# Crossover diameter of a liner-free rhodium via and a lined copper via

## Problem

A cylindrical local via of hole diameter $d$ and height $h$ is filled in one of two ways.

- **Rhodium fill:** the metal, of resistivity $\rho_R$, occupies the whole hole.
- **Copper fill:** a liner of thickness $t$ covers the side wall, and copper of resistivity $\rho_C$ occupies the remaining core.

The model rests on these premises:

1. The side liner carries no current.
2. Each metal has a uniform resistivity that does not depend on $d$.
3. The current flows parallel to the via axis, and the end faces are equipotentials.
4. In parts (a) to (c) the interfaces at the top and bottom add no resistance.

The resistivities and the areal resistance below are assumed parameters, so the numerical results belong to the model and not to measured rhodium or copper.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Via height | $h$ | 30 nm | given |
| Side liner thickness | $t$ | 2 nm | given |
| Resistivity of the rhodium fill | $\rho_R$ | 80 Ω nm | assumed |
| Resistivity of the copper core | $\rho_C$ | 40 Ω nm | assumed |
| Areal resistance of the bottom layer, part (d) | $r_b$ | 300 Ω nm² | assumed |

**(a)** Derive the hole diameter $d^*$ below which the rhodium via has the lower resistance, and evaluate it.

**(b)** Calculate both resistances for hole diameters of 12 nm and 18 nm, and name the lower one in each case.

**(c)** For the hole of 18 nm, find the liner thickness above which the rhodium via has the lower resistance.

**(d)** The copper core now rests on a conducting bottom layer of areal resistance $r_b$ (resistance times area). The layer has zero thickness in the model, so the core keeps its height $h$. The rhodium via has no such layer. Find the new crossover diameter and decide which via has the lower resistance at 18 nm. Find also the value of $r_b$ from which the rhodium via has the lower resistance at every diameter.

## Solution

### (a) Crossover diameter

A voltage $V$ between the end faces produces the axial field $V/h$. In a metal of resistivity $\rho$ the current density is therefore $V/(\rho h)$. For a conducting cylinder of radius $a$, the current is

$$
I=\int_0^a \frac{V}{\rho h}\,2\pi r\,dr=\frac{\pi a^2 V}{\rho h}.
$$

The rhodium fill has $a=d/2$. The liner takes the thickness $t$ from the radius on every side, so the copper core has $a=d/2-t$. With $R=V/I$,

$$
R_R=\frac{4\rho_R h}{\pi d^2},\qquad
R_C=\frac{4\rho_C h}{\pi (d-2t)^2}\qquad (d>2t).
$$

The condition $R_R<R_C$ is equivalent to

$$
\rho_R\,(d-2t)^2<\rho_C\,d^2 .
$$

The height has cancelled. Since $d-2t$ and $d$ are both positive, taking the positive square roots preserves the inequality:

$$
d-2t<d\sqrt{\frac{\rho_C}{\rho_R}}
\quad\Longleftrightarrow\quad
d\left(1-\sqrt{\frac{\rho_C}{\rho_R}}\right)<2t .
$$

For $\rho_R>\rho_C$ the bracket is positive, and division by it gives

$$
\boxed{\,d<d^*=\frac{2t}{1-\sqrt{\rho_C/\rho_R}}\,}
$$

For $d\le 2t$ the liner leaves no copper core. The lined via then carries no current, so the rhodium via has the lower resistance there too. The condition $d<d^*$ thus covers all diameters below the crossover.

The data give

$$
\sqrt{\frac{\rho_C}{\rho_R}}=\sqrt{\frac{40\ \Omega\,\mathrm{nm}}{80\ \Omega\,\mathrm{nm}}}=0.7071,
$$

$$
d^*=\frac{2\times 2\ \mathrm{nm}}{1-0.7071}=13.7\ \mathrm{nm}.
$$

**Check.** At $d=d^*$ the two resistance formulas both give 16.4 Ω.

### (b) Resistances at two diameters

For the hole of 12 nm, the core diameter is $d-2t=8$ nm, and

$$
R_R=\frac{4\,(80\ \Omega\,\mathrm{nm})(30\ \mathrm{nm})}{\pi\,(12\ \mathrm{nm})^2}=21.2\ \Omega,
$$

$$
R_C=\frac{4\,(40\ \Omega\,\mathrm{nm})(30\ \mathrm{nm})}{\pi\,(8\ \mathrm{nm})^2}=23.9\ \Omega .
$$

For the hole of 18 nm, the core diameter is 14 nm, and

$$
R_R=\frac{4\,(80\ \Omega\,\mathrm{nm})(30\ \mathrm{nm})}{\pi\,(18\ \mathrm{nm})^2}=9.43\ \Omega,
$$

$$
R_C=\frac{4\,(40\ \Omega\,\mathrm{nm})(30\ \mathrm{nm})}{\pi\,(14\ \mathrm{nm})^2}=7.80\ \Omega .
$$

| Hole diameter | $R_R$ | $R_C$ | Lower resistance |
|---|---|---|---|
| 12 nm | 21.2 Ω | 23.9 Ω | rhodium via |
| 18 nm | 9.43 Ω | 7.80 Ω | copper via |

The two diameters lie on opposite sides of $d^*$, and the order of the resistances changes accordingly.

### (c) Liner thickness at a fixed diameter

The inequality $d\,(1-\sqrt{\rho_C/\rho_R})<2t$ from part (a), solved for $t$, reads

$$
t>t^*=\frac d2\left(1-\sqrt{\frac{\rho_C}{\rho_R}}\right).
$$

For the hole of 18 nm,

$$
t^*=\frac{18\ \mathrm{nm}}{2}\,(1-0.7071)=2.64\ \mathrm{nm}.
$$

The liner of 2 nm is thinner than $t^*$, which agrees with the lower copper resistance found in part (b).

### (d) Conducting layer under the copper core

The bottom layer is in series with the core and carries the same current through the same area $\pi(d-2t)^2/4$. Its resistance adds to that of the core:

$$
R_C'=\frac{4(\rho_C h+r_b)}{\pi(d-2t)^2}
=\frac{4\rho_C' h}{\pi(d-2t)^2},\qquad
\rho_C'=\rho_C+\frac{r_b}{h}.
$$

The layer thus acts as an increase of the core resistivity:

$$
\rho_C'=40\ \Omega\,\mathrm{nm}+\frac{300\ \Omega\,\mathrm{nm}^2}{30\ \mathrm{nm}}=50\ \Omega\,\mathrm{nm}.
$$

The derivation in part (a) holds with $\rho_C'$ in place of $\rho_C$, provided that $\rho_C'<\rho_R$. This condition is met, so

$$
d^{*\prime}=\frac{2t}{1-\sqrt{\rho_C'/\rho_R}}
=\frac{2\times 2\ \mathrm{nm}}{1-0.7906}=19.1\ \mathrm{nm}.
$$

The hole of 18 nm now lies below the crossover. Its lined resistance is

$$
R_C'=\frac{4\,(50\ \Omega\,\mathrm{nm})(30\ \mathrm{nm})}{\pi\,(14\ \mathrm{nm})^2}=9.74\ \Omega,
$$

while the rhodium via keeps $R_R=9.43\ \Omega$. The rhodium via therefore has the lower resistance at this diameter.

The bottom layer moves the point where the resistance ratio falls through 1 from 13.7 nm to 19.1 nm. The plot shows $R_C/R_R$ and $R_C'/R_R$ against the hole diameter, with $t=2$ nm, $h=30$ nm, $\rho_R=80$ Ω nm, $\rho_C=40$ Ω nm and, for the second curve, $r_b=300$ Ω nm². Between the two crossovers, the copper via has the lower resistance without the layer and the rhodium via has it with the layer.

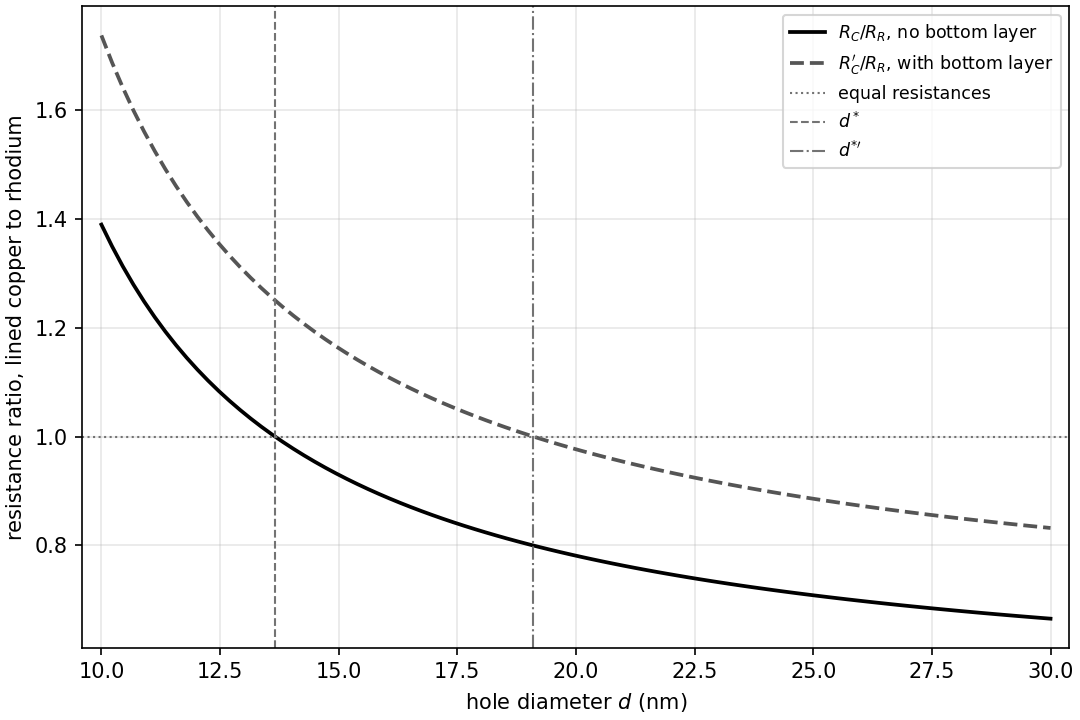

If $\rho_C'\ge\rho_R$, then $\rho_R(d-2t)^2<\rho_C'd^2$ for every $d>2t$, because $d-2t<d$. There is then no crossover, and the rhodium via has the lower resistance at every diameter. If $\rho_C'<\rho_R$, the copper via has the lower resistance above the finite diameter $d^{*\prime}$. The limiting areal resistance follows from $\rho_C'=\rho_R$:

$$
r_b^{\lim}=h(\rho_R-\rho_C)
=(30\ \mathrm{nm})(80-40)\ \Omega\,\mathrm{nm}
=1200\ \Omega\,\mathrm{nm}^2 .
$$

## Results

- **(a)** $d^*=13.7$ nm.
- **(b)** The rhodium via has the lower resistance at 12 nm, and the copper via at 18 nm.
- **(c)** $t^*=2.64$ nm for the hole of 18 nm.
- **(d)** $d^{*\prime}=19.1$ nm; the rhodium via has the lower resistance at 18 nm, and it has the lower resistance at every diameter if $r_b\ge 1200$ Ω nm².